## Transverse softening and the fourth-order truncation

**At the free energy.** Take a uniformly polarised, stress-free crystal with a cubic parent phase, in zero field:

$$F=a_1\sum_i P_i^2+a_{11}\sum_i P_i^4+a_{12}\sum_{i<j}P_i^2P_j^2,$$

with $a_1<0<a_{11}$. Composition is taken to tune $\delta=a_{12}-2a_{11}$ through $a_{12}$, with $|\delta|\ll a_{11}$. In the tetragonal state $(0,0,P)$ the inverse susceptibilities are $\kappa_\perp=\partial^2F/\partial P_1^2$ and $\kappa_\parallel=\partial^2F/\partial P_3^2$, and $\chi=1/(\varepsilon_0\kappa)$.

**At the result.** Stationarity gives $P^2=P_0^2=-a_1/(2a_{11})$, so

$$\kappa_\parallel=8a_{11}P_0^2,\qquad \kappa_\perp=2a_1+2a_{12}P_0^2=2\delta P_0^2.$$

**Where the assumption enters.** The series stops at fourth order. With $x_i=P_i^2/P^2$, $s=\sum_{i<j}x_ix_j$ and $t=x_1x_2x_3$, it reads

$$F=a_1P^2+a_{11}P^4+\delta P^4s.$$

The pair $(s,t)$ is $(0,0)$ for the tetragonal phase T, $(1/4,0)$ for the orthorhombic phase O and $(1/3,1/27)$ for the rhombohedral phase R. One coefficient, $\delta$, therefore sets both the T–R energy difference and the transverse curvature. At $\delta=0$ rotating the polarisation costs nothing.

**Dropping it.** Add

$$a_{111}\sum_iP_i^6+a_{112}\sum_{i\ne j}P_i^4P_j^2+a_{123}P_1^2P_2^2P_3^2.$$

Since $\sum_i x_i^3=1-3s+3t$ and $\sum_{i\ne j}x_i^2x_j=s-3t$,

$$F=a_1P^2+a_{11}P^4+a_{111}P^6+(\delta+bP^2)P^4s+cP^6t,$$

where $b=a_{112}-3a_{111}$ and $c=3a_{111}-3a_{112}+a_{123}$. A small tilt $\theta$ from T towards $P_1$ gives $s\simeq\theta^2$ and $t=0$, and costs $\kappa_\perp P^2\theta^2/2$. Hence, at the equilibrium $P$ of T,

$$\kappa_\perp=2(\delta+bP^2)P^2.$$

The coefficient $c$ is absent from this curvature but enters the energy of R.

**The first correction.** Work to first order in $\delta$ and the sixth-order coefficients. The unperturbed energy is stationary at $P_0$, so the change of $P$ contributes at second order, and

$$F_R-F_T=\tfrac13(\delta+bP_0^2)P_0^4+\tfrac1{27}cP_0^6.$$

This vanishes at $\delta^*=-(b+c/9)P_0^2$, where

$$\boxed{\kappa_\perp^*=-\tfrac29\,cP_0^4.}$$

**The sign of $c$.** At $\delta^*$ the direction-dependent energy is $-cP_0^6(s-9t)/9$, and

$$s-9t=x_1(x_2-x_3)^2+x_2(x_3-x_1)^2+x_3(x_1-x_2)^2\ge0.$$

For $c<0$, T and R are thus degenerate minima separated by a barrier, and the transition occurs before $\kappa_\perp$ reaches zero. To leading order,

$$\frac{\chi_\perp}{\chi_\parallel}=\frac{36a_{11}}{|c|P_0^2}.$$

For $c>0$, O falls below T as soon as $\delta+bP_0^2<0$, while R still lies higher, so O intervenes between them.

**How large.** Take a model perovskite of the PMN-PT kind. All its coefficients are assumed, and the results are the model's:

- $a_1=$ -2 × 10⁷ J m/C²
- $a_{11}=$ 10⁸ J m⁵/C⁴
- $a_{111}$, $a_{112}$, $a_{123}$ = 2 × 10⁷, 10⁸, 4 × 10⁷ J m⁹/C⁶

Then $P_0=$ 0.316 C/m² and $c=$ −2.00 × 10⁸ J m⁹/C⁶. The last column follows from minimising the sixth-order $F$ along T and R and solving $F_R=F_T$ numerically.

| At the boundary | Fourth order | First correction | Numerical |
|---|---|---|---|
| $\delta^*/a_{11}$ | 0 | −0.0178 | −0.0173 |
| $\kappa_\perp^*$ (m/F) | 0 | 4.44 × 10⁵ | 4.20 × 10⁵ |
| $\chi_\perp$ | ∞ | 2.54 × 10⁵ | 2.69 × 10⁵ |

The first-order $\kappa_\perp^*$ exceeds the numerical value by 5.8%. At first order, the sixth-order terms lower the boundary value of $a_{12}$ by 0.89% and replace the divergence of $\chi_\perp$ by a finite value, 180 times $\chi_\parallel=$ 1410.

The transverse curvature $\kappa_\perp$ of T falls linearly as $\delta$ is lowered through $a_{12}$, with the other coefficients fixed at the values above, and at fourth order it reaches zero exactly at the boundary $\delta=0$. With the sixth-order terms it is still 4.20 × 10⁵ m/F where R takes over, at $\delta^*/a_{11}=$ −0.0173, and T remains metastable down to $\delta/a_{11}=$ −0.0389. The first correction, which uses $P_0$ in place of the equilibrium $P$, stays close to the full sixth-order line.

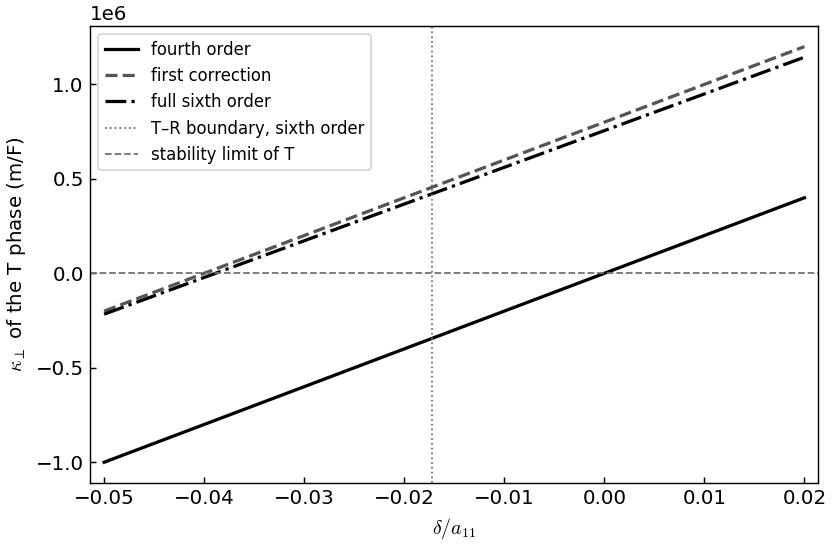

